Appendix A. Ehrenfest relations at the superconducting transition

In zero magnetic field, the jumps of the heat capacity, the thermal expansion coefficient and the compressibility of a superconductor at its transition temperature Tc are tied to the slope of the transition line Tc(P). We first express the three jumps through the derivatives of the thermodynamic critical field Hc(T, P) and then derive the relations among them.

A.1 Premises and conventions

SI units are used. The labels s and n denote the superconducting and the normal phase. For any quantity X, the difference ΔX = X_s − X_n is taken in zero field at equal temperature T and pressure P. There are four premises.

(i) Equilibrium. The sample holds a fixed amount of matter and is in equilibrium under hydrostatic pressure. It is a long thin rod parallel to a uniform applied field H. Its demagnetizing factor is set to zero, and surface contributions, including those of the layer that the field penetrates, are left out. With the energy of the applied field in empty space omitted, the Gibbs function G of each phase obeys

dG = −S dT + V dP − μ₀ m dH,   (A1)

where S is the entropy, V the volume and m the magnetic moment of the whole sample.

(ii) Magnetic response. The normal phase has m = 0. The superconducting phase expels the field, so that m = −V_s H. The superconducting phase is stable for H < Hc(T, P), the normal phase is stable for H > Hc(T, P), and their Gibbs functions are equal at H = Hc. This defines the type-I superconductor treated here.

(iii) Transition line. The critical field is positive below a line T = Tc(P) > 0 and vanishes on it, with ∂Hc/∂T < 0 there.

(iv) Regularity. The critical field and the zero-field Gibbs functions of both phases have continuous derivatives through third order, up to and including the line. On the line, the derivatives of Hc and G_s are the limits taken from the superconducting side. The response functions of both phases are therefore finite at Tc.

We abbreviate

H_T = (∂Hc/∂T)_P,   H_P = (∂Hc/∂P)_T,   Tc′ = dTc/dP.

The isobaric heat capacity per unit volume c_p, the volume expansion coefficient β and the isothermal compressibility κ are defined in zero field. By (A1) they are second derivatives of G:

c_p = (T/V)(∂S/∂T)_P = −(T/V) ∂²G/∂T²,
β = (1/V)(∂V/∂T)_P = (1/V) ∂²G/∂T∂P,   (A2)
κ = −(1/V)(∂V/∂P)_T = −(1/V) ∂²G/∂P².

Equality of the mixed derivatives gives the Maxwell relation (∂S/∂P)_T = −(∂V/∂T)_P = −Vβ. For either phase in zero field, then,

dS = (V c_p/T) dT − Vβ dP,   dV = Vβ dT − Vκ dP.   (A3)

A.2 The condensation energy of a compressible sample

Since m = 0 in the normal phase, G_n does not depend on H. In the superconducting phase, (A1) and premise (ii) give ∂G_s/∂H = μ₀V_s H. The volume V_s = ∂G_s/∂P may itself depend on the field, so we treat this as a partial differential equation:

∂G_s/∂H = μ₀H ∂G_s/∂P.   (A4)

At fixed T, consider a curve in the (P, H) plane on which P + μ₀H²/2 is constant. Along it dP/dH = −μ₀H, and the total derivative of G_s is

dG_s/dH = ∂G_s/∂H − μ₀H ∂G_s/∂P = 0.

Following the curve down to zero field, we obtain

G_s(T, P, H) = G_s(T, P + μ₀H²/2, 0).   (A5)

The field thus enters the Gibbs function of the superconducting phase as an added pressure μ₀H²/2.

The curve has to stay inside the superconducting region. Along it, the margin Hc − H has the derivative −1 − μ₀H H_P with respect to H. Hence the margin grows as H is lowered, provided that μ₀Hc|H_P| < 1. This inequality holds in a neighbourhood of the transition line, because Hc vanishes on the line and H_P is bounded. We work in that neighbourhood.

Now set H = Hc and write p = μ₀Hc²/2. The equality of the two Gibbs functions at the critical field becomes

G_n(T, P) = G_s(T, P + p, 0).   (A6)

Subtract (A6) from G_s(T, P, 0). The result is minus the integral of the zero-field volume V_s over the pressure interval from P to P + p. Writing the pressure in that interval as P + up, with u running from 0 to 1, we find

ΔG = −(μ₀/2) W Hc²,   W(T, P) = ∫₀¹ V_s(T, P + up) du.   (A7)

Here W is the mean volume of the superconducting phase over the interval. By premise (iv) it has continuous first and second derivatives. On the transition line p = 0, and W equals V_s.

A.3 Continuity of entropy and volume

The first derivatives of (A7) give the differences of entropy and volume:

ΔS = −∂ΔG/∂T = μ₀W Hc H_T + (μ₀/2) Hc² ∂W/∂T,   (A8)

ΔV = ∂ΔG/∂P = −μ₀W Hc H_P − (μ₀/2) Hc² ∂W/∂P.   (A9)

Every term in (A7), (A8) and (A9) contains a factor Hc, and the remaining factors are finite. On the transition line, therefore,

ΔG = 0,   ΔS = 0,   ΔV = 0.   (A10)

The zero-field transition has no latent heat and no change of volume. The two phases share one volume on the line, which we denote by V from here on, and W = V there. Because of this common volume, the jumps of c_p, β and κ follow from (A2) on replacing G by ΔG.

A.4 The three jumps

Let x and y each stand for T or P, and let these letters as subscripts on W and H denote partial derivatives of W and Hc. Differentiating (A7) twice by the product rule gives

∂²ΔG/∂x∂y = −μ₀W H_x H_y − μ₀Hc (W H_xy + W_x H_y + W_y H_x) − (μ₀/2) Hc² W_xy.   (A11)

On the line, the terms that carry a factor Hc vanish and W becomes V, which leaves

∂²ΔG/∂x∂y = −μ₀V H_x H_y.   (A12)

The curvature of the critical field and the derivatives of the volume have dropped out. We insert (A12) into the three definitions (A2) in turn. The choice x = y = T, with the prefactor −Tc/V, gives Rutgers' formula,

Δc_p = μ₀Tc H_T².   (A13)

The choice x = T, y = P, with the prefactor 1/V, gives

Δβ = −μ₀ H_T H_P.   (A14)

The choice x = y = P, with the prefactor −1/V, gives

Δκ = μ₀ H_P².   (A15)

In these three equations both slopes of the critical field are evaluated at T = Tc(P).

A.5 The Ehrenfest relations

The transition line is defined by Hc(Tc(P), P) = 0. Since H_T ≠ 0, the implicit function theorem makes Tc(P) differentiable, and differentiation along the line gives H_T Tc′ + H_P = 0, or

Tc′ = −H_P/H_T.   (A16)

Dividing (A14) by (A13) gives Δβ/Δc_p = −H_P/(Tc H_T). Comparison with (A16) yields the first Ehrenfest relation,

dTc/dP = Tc Δβ/Δc_p.   (A17)

If H_P ≠ 0, dividing (A15) by (A14) gives Δκ/Δβ = −H_P/H_T, which is the second Ehrenfest relation,

dTc/dP = Δκ/Δβ.   (A18)

Finally, the product of (A13) and (A15) is μ₀²Tc H_T² H_P², which is Tc times the square of (A14):

Δc_p Δκ = Tc (Δβ)².   (A19)

No division was needed for (A19), so it also holds when H_P = 0. If the molar heat capacity C_p = V_m c_p is used, with V_m the molar volume, Δc_p is to be replaced by ΔC_p/V_m in (A13), (A17) and (A19).

The same relations follow from the continuity conditions (A10) without further use of the critical field. Since ΔS and ΔV vanish at every point of the line, their differentials vanish for a displacement dT = Tc′ dP along it. Writing (A3) for each phase, subtracting, and dividing by V dP, we get

(Δc_p/Tc) Tc′ − Δβ = 0,   Δβ Tc′ − Δκ = 0.   (A20)

The first equation is (A17) and the second is (A18). Together they form a homogeneous linear system with the nonzero solution (Tc′, 1). Its determinant must therefore vanish, and that condition is (A19). This second argument establishes the relations for any differentiable line Tc(P) across which S and V are continuous and on which c_p, β and κ have finite one-sided limits, provided that the denominators in (A17) and (A18) are not zero.

A.6 Consequences

Solving (A20) for the two mechanical jumps gives

Δβ = (Δc_p/Tc) Tc′,   Δκ = (Δc_p/Tc) (Tc′)².   (A21)

By (A13) and premise (iii), Δc_p is positive. It follows that Δβ has the sign of dTc/dP and that Δκ cannot be negative: at the transition, the superconducting phase is at least as compressible as the normal phase. At a pressure where Tc′ = 0, both Δβ and Δκ vanish, while the heat capacity still jumps.

Next consider a displacement (δT, δP) from a point of the line into the superconducting region. By (A10), the Taylor expansion of ΔG begins at second order. With (A2) and (A21), its leading term is

ΔG = −(V/2) [(Δc_p/Tc) δT² − 2Δβ δT δP + Δκ δP²]
   = −(V Δc_p/(2Tc)) (δT − Tc′ δP)².   (A22)

Relation (A19) is thus the condition that this quadratic form be a perfect square. To this order the condensation energy depends on T and P through the single variable δT − Tc′ δP, the temperature measured from the shifted transition.

The slope (A16) also connects with the transition in a field. Differentiate the coexistence condition G_s(T, P, Hc(T, P)) = G_n(T, P) with respect to T and to P, using (A1) and m = −V_s H. With S_s and V_s now taken at H = Hc, this gives

S_s − S_n = μ₀V_s Hc H_T,   V_s − V_n = −μ₀V_s Hc H_P.   (A23)

Near the line, where H_T < 0, the transition at Hc > 0 therefore has a latent heat. Holding Hc(T, P) = H fixed, we find that its temperature changes with pressure at the rate

(∂T/∂P)_H = −H_P/H_T = (V_s − V_n)/(S_s − S_n),   (A24)

which is the Clausius–Clapeyron equation. As H tends to zero, the numerator and denominator on the right vanish through their common factor Hc, and their ratio tends to (A16). The Ehrenfest slope is the zero-field limit of the Clausius–Clapeyron slope.

A.7 Numerical illustration

We take a model metal as a stand-in for tin. All its parameters are assumed round values, and the results belong to the model. Its transition temperature and critical field are assumed to be

Tc(P) = T₀ + Tc′ P,   Hc(T, P) = H₀ (Tc(P)/T₀) [1 − T²/Tc(P)²],   (A25)

with T₀ = 3.7 K, μ₀H₀ = 30 mT and a constant slope Tc′ = −0.5 K/GPa. The zero-field volume of its superconducting phase is assumed to be V_s = V₀ exp(−κ₀P), with κ₀ = 0.02 1/GPa. All values below refer to P = 0.

Differentiating (A25) at this pressure gives

H_T = −2H₀T/T₀²,   H_P = (H₀Tc′/T₀)(1 + T²/T₀²).

The product μ₀Hc|H_P| equals (μ₀H₀²|Tc′|/T₀)(1 − T⁴/T₀⁴). It does not exceed its value at T = 0, which is 9.68 × 10⁻⁸, so the condition of Section A.2 is met. At T = T₀ the two slopes are

μ₀H_T = −2μ₀H₀/T₀ = −16.2 mT/K,
μ₀H_P = 2μ₀H₀Tc′/T₀ = −8.11 mT/GPa.

Equations (A13), (A14) and (A15) then give

Δc_p = 4μ₀H₀²/T₀ = 774 J/(m³ K),
Δβ = 4μ₀H₀²Tc′/T₀² = −1.05 × 10⁻⁷ K⁻¹,
Δκ = 4μ₀H₀²(Tc′)²/T₀² = 5.23 × 10⁻¹⁷ Pa⁻¹.

The relative jump of the compressibility is Δκ/κ₀ = 2.62 × 10⁻⁶, less than one part in a hundred thousand.

The jumps can also be obtained directly from the Gibbs function. For this model the integral in (A7) is elementary:

ΔG = −(V₀/κ₀) exp(−κ₀P) [1 − exp(−κ₀μ₀Hc²/2)].   (A26)

Differentiating (A26) twice and applying (A2) reproduces the three values above. Their ratios are Tc Δβ/Δc_p = −0.500 K/GPa and Δκ/Δβ = −0.500 K/GPa, both equal to the assumed slope, as (A17) and (A18) require.

The negative Δβ fixes the sign of the volume difference just below the transition. The pressure derivative of (A22) at δP = 0 gives ΔV/V = Δβ δT to first order in δT. At 0.1 K below T₀ this is 1.05 × 10⁻⁸, and the pressure derivative of the full expression (A26) gives 1.01 × 10⁻⁸. The superconducting phase of the model thus has the larger volume. Since ∂ΔG/∂P = ΔV, pressure raises its Gibbs function relative to that of the normal phase and so lowers the transition temperature.

The linear law ΔV/V = Δβ δT is compared in the figure with the full result from (A26), both plotted at P = 0 against the distance T₀ − T = −δT below the transition. The two curves start from zero with the same slope −Δβ, since the volume is continuous at the transition while the expansion coefficient jumps. The linear law lies above the full result by 3.9 percent at 0.1 K below T₀, and the gap widens on further cooling as the full curve flattens.

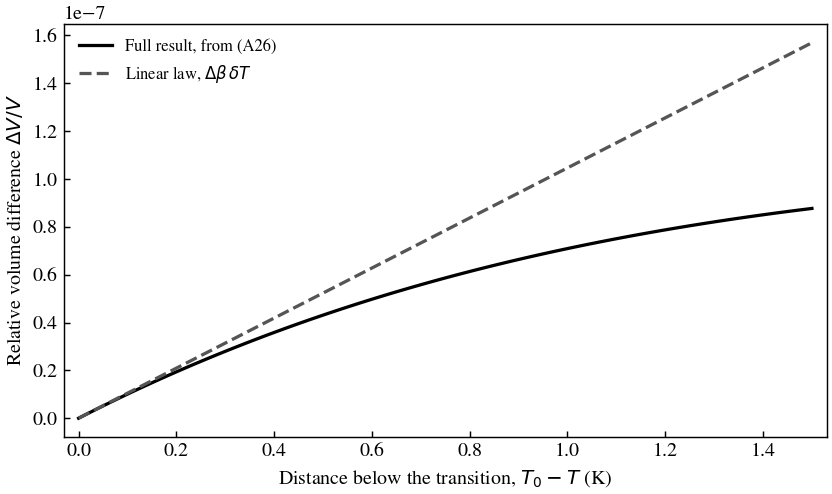

